# HRR field at a shear crack in annealed copper

## Problem

An annealed copper heat spreader in a chip package contains a straight crack with traction-free faces. The crack front lies along $z$, the crack occupies $y=0$, $x<0$, and $(r,\theta)$ are polar coordinates about the front, with $\theta=0$ ahead of the crack. The loading is antiplane shear (mode III): the sole displacement is $w(r,\theta)$ along $z$, odd in $\theta$ and positive for $\theta>0$.

The copper is modelled as a homogeneous, isotropic, incompressible solid obeying $J_2$ deformation plasticity. Its uniaxial law is

$$\frac{\varepsilon}{\varepsilon_0}=A\left(\frac{\sigma}{\sigma_0}\right)^n,\qquad \varepsilon_0=\frac{\sigma_0}{E}.$$

Strains are small, loading is monotonic, and body forces are absent.

**Data**

| Quantity | Value | Status |
|---|---|---|
| Hardening exponent $n$ | 3 | given |
| Reference stress $\sigma_0$ | 50 MPa | assumed model parameter |
| Coefficient $A$ | 5 | assumed model parameter |
| $J$-integral | 200 J/m² | given |
| Distance from the front $r$ | 20 µm | given |
| $C_{11}$ of copper | 168.3 GPa | compiled value, room temperature, Blaschke |
| $C_{12}$ of copper | 121.2 GPa | compiled value, room temperature, Blaschke |
| $C_{44}$ of copper | 75.7 GPa | compiled value, room temperature, Blaschke |

**Tasks**

(a) Derive the singular crack-tip field, including its angular dependence and the constant $I_n$.

(b) Find $E$, $\varepsilon_0$ and $I_n$.

(c) Find the equivalent stress and strain at the given distance for $\theta=0$, $\pi/2$ and $\pi$.

(d) Find the relative sliding of the two crack faces at that distance.

(e) Find the interval of $r$ in which two conditions hold for every $\theta$: the shear strain is at most 0.1, and the elastic shear strain estimated from the singular stress is at most 0.1 times the power-law shear strain.

## Solution

### (a) The singular field

**Constitutive law in shear.** Let $\tau$ and $\gamma$ be the magnitudes of the shear stress vector $(\tau_{rz},\tau_{\theta z})$ and of the engineering shear strain vector $(\gamma_{rz},\gamma_{\theta z})$. In $J_2$ deformation theory the two vectors are parallel, and the von Mises equivalents are

$$\sigma_e=\sqrt3\,\tau,\qquad \varepsilon_e=\frac{\gamma}{\sqrt3},\qquad \varepsilon_e=A\varepsilon_0\left(\frac{\sigma_e}{\sigma_0}\right)^n.$$

Hence $\sigma_e\varepsilon_e=\tau\gamma$, and the strain energy density is

$$W=\int_0^{\varepsilon_e}\sigma_e'\,d\varepsilon_e'=\frac{n}{n+1}\,\tau\gamma .$$

**Radial exponents.** The $J$-integral per unit length of front, taken counterclockwise from the lower to the upper face with outward normal $\mathbf n$, is

$$J=\int\left(W n_x-T_z\frac{\partial w}{\partial x}\right)ds .$$

It is path-independent under the stated premises. Seek a separable leading field with $\gamma\propto r^{-m}$. The power law gives $\tau\propto r^{-m/n}$. On a circle, $ds=r\,d\theta$, so the integral varies as $r^{\,1-m-m/n}$. A nonzero $J$ that does not depend on $r$ requires

$$m=\frac{n}{n+1},\qquad \gamma\propto r^{-n/(n+1)},\qquad \tau\propto r^{-1/(n+1)} .$$

**Angular equations.** Let $\beta(\theta)$ give the direction of both vectors:

$$\tau_{rz}=\tau\sin\beta,\quad \tau_{\theta z}=\tau\cos\beta,\quad \gamma_{rz}=\gamma\sin\beta,\quad \gamma_{\theta z}=\gamma\cos\beta .$$

Write the angular factor of $\gamma$ as $g(\theta)$ with $g(0)=1$. That of $\tau$ is then $g^{1/n}$. Since $w\propto r^{1/(n+1)}$, the relation $\gamma_{rz}=\partial w/\partial r$ gives

$$w=(n+1)\,r\,\gamma\sin\beta .$$

The second strain relation, $\gamma_{\theta z}=r^{-1}\partial w/\partial\theta$, and the equilibrium equation, $\partial(r\tau_{rz})/\partial r+\partial\tau_{\theta z}/\partial\theta=0$, become

$$(n+1)(g\sin\beta)'=g\cos\beta,$$

$$(g^{1/n}\cos\beta)'=-\frac{n}{n+1}\,g^{1/n}\sin\beta,$$

where a prime means $d/d\theta$. Carrying out the derivatives and dividing by the powers of $g$ gives

$$\frac{g'}{g}\sin\beta+\beta'\cos\beta=\frac{\cos\beta}{n+1},$$

$$\frac1n\frac{g'}{g}\cos\beta-\beta'\sin\beta=-\frac{n\sin\beta}{n+1}.$$

These are two linear equations for $g'/g$ and $\beta'$. With

$$P=\cos^2\beta+n\sin^2\beta,\qquad Q=\cos^2\beta+n^2\sin^2\beta,$$

their solution is

$$\beta'=\frac{Q}{(n+1)P},\qquad \frac{g'}{g}=-\frac{n(n-1)\sin\beta\cos\beta}{(n+1)P}.$$

**Integration.** Because $(n+1)P=Q+n$,

$$\frac{d\theta}{d\beta}=1+\frac nQ .$$

Oddness of $w$ requires $\beta=0$ at $\theta=0$, so

$$\boxed{\theta=\beta+\arctan(n\tan\beta)}$$

At $\beta=\pi/2$ this gives $\theta=\pi$. There $\tau_{\theta z}=\tau\cos\beta=0$, so the upper face is free of traction. The lower face follows by symmetry.

Dividing $g'/g$ by $\beta'$ gives

$$\frac{d\ln g}{d\beta}=-\frac{n(n-1)\sin\beta\cos\beta}{Q}.$$

Since $dQ/d\beta=2(n^2-1)\sin\beta\cos\beta$, integration from $\beta=0$ yields

$$g=Q^{-n/[2(n+1)]},\qquad \tilde\sigma\equiv g^{1/n}=Q^{-1/[2(n+1)]}.$$

Here $\tilde\sigma(\theta)$ is the angular factor of the equivalent stress, normalised to $\tilde\sigma(0)=1$.

**Amplitude from $J$.** Put $\varphi=\theta-\beta=\arctan(n\tan\beta)$. The displacement gradient along $x$ is

$$\frac{\partial w}{\partial x}=\gamma_{rz}\cos\theta-\gamma_{\theta z}\sin\theta=-\gamma\sin\varphi .$$

On a circle $n_x=\cos\theta$ and $T_z=\tau_{rz}$. Let $\sigma_a(r)$ be the equivalent stress at $\theta=0$. Then $\tau\gamma=A\sigma_0\varepsilon_0(\sigma_a/\sigma_0)^{n+1}\tilde\sigma^{\,n+1}$, and

$$J=A\sigma_0\varepsilon_0\,r\left(\frac{\sigma_a}{\sigma_0}\right)^{n+1}I_n,$$

$$I_n=\int_{-\pi}^{\pi}\tilde\sigma^{\,n+1}\left[\frac{n}{n+1}\cos\theta+\sin\beta\sin\varphi\right]d\theta .$$

To evaluate $I_n$, use $\sin\varphi=n\sin\beta/\sqrt Q$ and $\cos\varphi=\cos\beta/\sqrt Q$. Then $\cos\theta=(\cos^2\beta-n\sin^2\beta)/\sqrt Q$, and the square bracket reduces to $n/[(n+1)\sqrt Q]$. With $\tilde\sigma^{\,n+1}=Q^{-1/2}$,

$$I_n=\frac{n}{n+1}\int_{-\pi/2}^{\pi/2}\frac1Q\left(1+\frac nQ\right)d\beta .$$

Now $d\varphi=n\,d\beta/Q$ and $1/Q=\cos^2\varphi+n^{-2}\sin^2\varphi$. The two parts of the integral are therefore

$$\int_{-\pi/2}^{\pi/2}\frac{d\beta}{Q}=\frac{\pi}{n},\qquad \int_{-\pi/2}^{\pi/2}\frac{n\,d\beta}{Q^2}=\frac{\pi}{2}\left(1+\frac1{n^2}\right).$$

Their sum is $\pi(n+1)^2/(2n^2)$, so

$$\boxed{I_n=\frac{\pi(n+1)}{2n}}$$

for antiplane shear with the stated normalisation. Solving the expression for $J$ for $\sigma_a$ gives the HRR field:

$$\boxed{\sigma_e=\sigma_0\left(\frac{J}{A\sigma_0\varepsilon_0I_n r}\right)^{1/(n+1)}\tilde\sigma(\theta)}$$

$$\boxed{\varepsilon_e=A\varepsilon_0\left(\frac{J}{A\sigma_0\varepsilon_0I_n r}\right)^{n/(n+1)}\tilde\sigma^{\,n}(\theta)}$$

The group $A\sigma_0\varepsilon_0$ has the unit J/m³ and $J/r$ has the same unit, so the quantity in parentheses is a pure number.

### (b) Constants

The elastic moduli of the model are taken as Hill averages for randomly oriented cubic crystals. The bulk modulus is

$$B=\frac{C_{11}+2C_{12}}{3},$$

which equals 137 GPa. The Voigt and Reuss shear moduli are

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

They equal 54.8 GPa and 40.1 GPa. Their arithmetic mean is $\mu$ = 47.5 GPa. Young's modulus follows:

$$E=\frac{9B\mu}{3B+\mu},$$

so $E$ = 128 GPa. This elastic response defines $\varepsilon_0$ and serves for the comparison in (e); the incompressible power law governs the singular field.

The reference strain is $\varepsilon_0$ = (50 MPa)/(1.28 × 10⁵ MPa) = 3.92 × 10⁻⁴.

The energy density scale is $A\sigma_0\varepsilon_0$ = 5 × (50 MPa) × (3.92 × 10⁻⁴) = 9.79 × 10⁴ J/m³.

For $n=3$, $I_n=2\pi/3$ = 2.09.

### (c) Stress and strain

The dimensionless load at the given distance is

$$X=\frac{J}{A\sigma_0\varepsilon_0I_nr}.$$

Numerically, $X$ = (200 J/m²) / [(9.79 × 10⁴ J/m³) × (2.09) × (2.00 × 10⁻⁵ m)] = 48.8.

Ahead of the crack, where $\tilde\sigma=1$:

- $\sigma_e=\sigma_0X^{1/4}$ = (50 MPa) × (2.64) = 132 MPa.
- $\varepsilon_e=A\varepsilon_0X^{3/4}$ = (0.00196) × (18.5) = 0.0361.

At $\theta=\pi/2$ the angle relation requires $n\tan^2\beta=1$, so $\beta=\pi/6$ for $n=3$. Then $Q=n$ and $\tilde\sigma=n^{-1/[2(n+1)]}$. At $\theta=\pi$, $\beta=\pi/2$ and $Q=n^2$, so $\tilde\sigma=n^{-1/(n+1)}$. The strain carries the factor $\tilde\sigma^{\,3}$, and $\gamma=\sqrt3\,\varepsilon_e$.

| $\theta$ | $\beta$ | $\tilde\sigma$ | $\sigma_e$ (MPa) | $\varepsilon_e$ | $\gamma$ |
|---|---|---|---|---|---|
| $0$ | $0$ | 1 | 132 | 0.0361 | 0.0626 |
| $\pi/2$ | $\pi/6$ | 0.872 | 115 | 0.0239 | 0.0415 |
| $\pi$ | $\pi/2$ | 0.760 | 100 | 0.0159 | 0.0275 |

At fixed position, doubling $J$ multiplies the stress by $2^{1/4}$ = 1.19 and the strain by $2^{3/4}$ = 1.68.

### (d) Sliding of the crack faces

On the upper face $\sin\beta=1$, so $w(r,\pi)=(n+1)\,r\,\gamma(r,\pi)$. The lower face has the opposite displacement. The relative sliding is

$$\Delta w=2(n+1)\,r\,\gamma(r,\pi).$$

With $n=3$, $\Delta w$ = 8 × (20 µm) × (0.0275) = 4.39 µm.

Since $\gamma\propto r^{-3/4}$, this sliding varies as $r^{1/4}$ and vanishes at the crack front.

### (e) Interval that meets both conditions

**Inner limit.** For $n>1$, $Q=1+(n^2-1)\sin^2\beta$ grows from $\theta=0$ to $\theta=\pi$, so the shear strain is largest ahead of the crack. Let $\gamma_a$ be its value there at the given $r$, and $\gamma_{\rm lim}$ the permitted strain. From $\gamma\propto r^{-n/(n+1)}$,

$$r_{\rm in}=r\left(\frac{\gamma_a}{\gamma_{\rm lim}}\right)^{(n+1)/n}.$$

Thus $r_{\rm in}$ = (20 µm) × [(0.0626)/(0.1)]$^{4/3}$ = 10.7 µm.

**Outer limit.** The elastic shear strain estimated from the singular stress is $\tau/\mu$. Its ratio to the power-law strain is

$$\rho=\frac{\tau}{\mu\gamma}\propto r^{(n-1)/(n+1)}\,\tilde\sigma^{-(n-1)} .$$

This ratio is largest on the crack faces, where $\tilde\sigma$ is smallest. At the given distance:

- $\tau=\sigma_e/\sqrt3$ = 58.0 MPa.
- $\tau/\mu$ = (58.0 MPa)/(4.75 × 10⁴ MPa) = 0.00122.
- $\rho$ = (0.00122)/(0.0275) = 0.0445.

For the permitted ratio $\rho_{\rm lim}$,

$$r_{\rm out}=r\left(\frac{\rho_{\rm lim}}{\rho}\right)^{(n+1)/(n-1)}.$$

Thus $r_{\rm out}$ = (20 µm) × [(0.1)/(0.0445)]² = 101 µm.

Both conditions hold for

**10.7 µm ≤ $r$ ≤ 101 µm.**

The given distance lies inside this interval. The stresses, strains, sliding and limits are results of the model with the assumed $\sigma_0$ and $A$.

The shear strain ahead of the crack falls with distance while the strain ratio $\rho$ on the crack faces rises, so one condition sets the inner limit and the other the outer. Both quantities are plotted against $r$ for $n$ = 3, $J$ = 200 J/m², $\sigma_0$ = 50 MPa and $A$ = 5, with the elastic moduli from (b). Between the two vertical lines both curves lie below their common limit of 0.1.

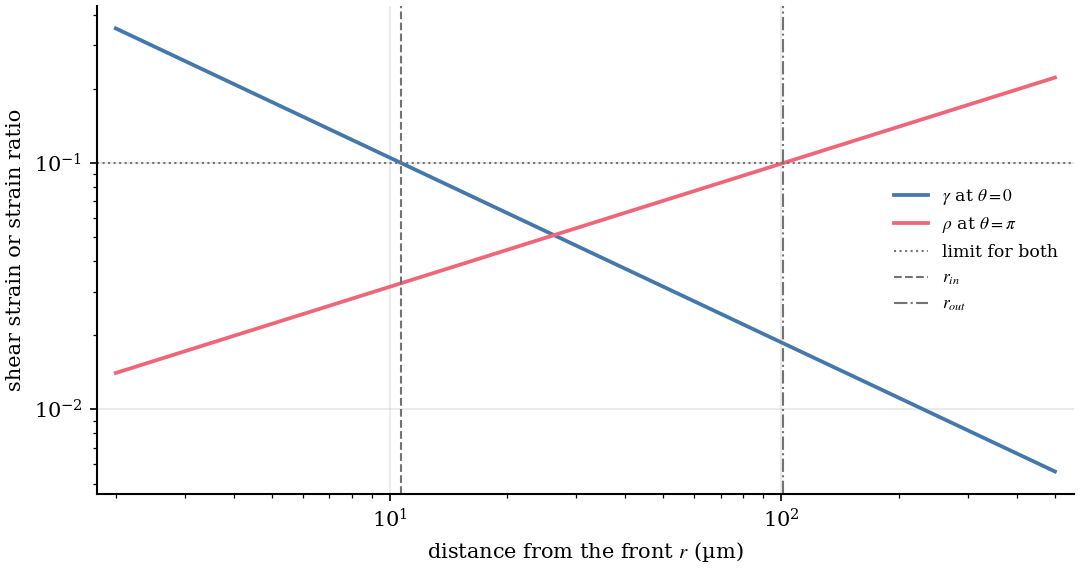

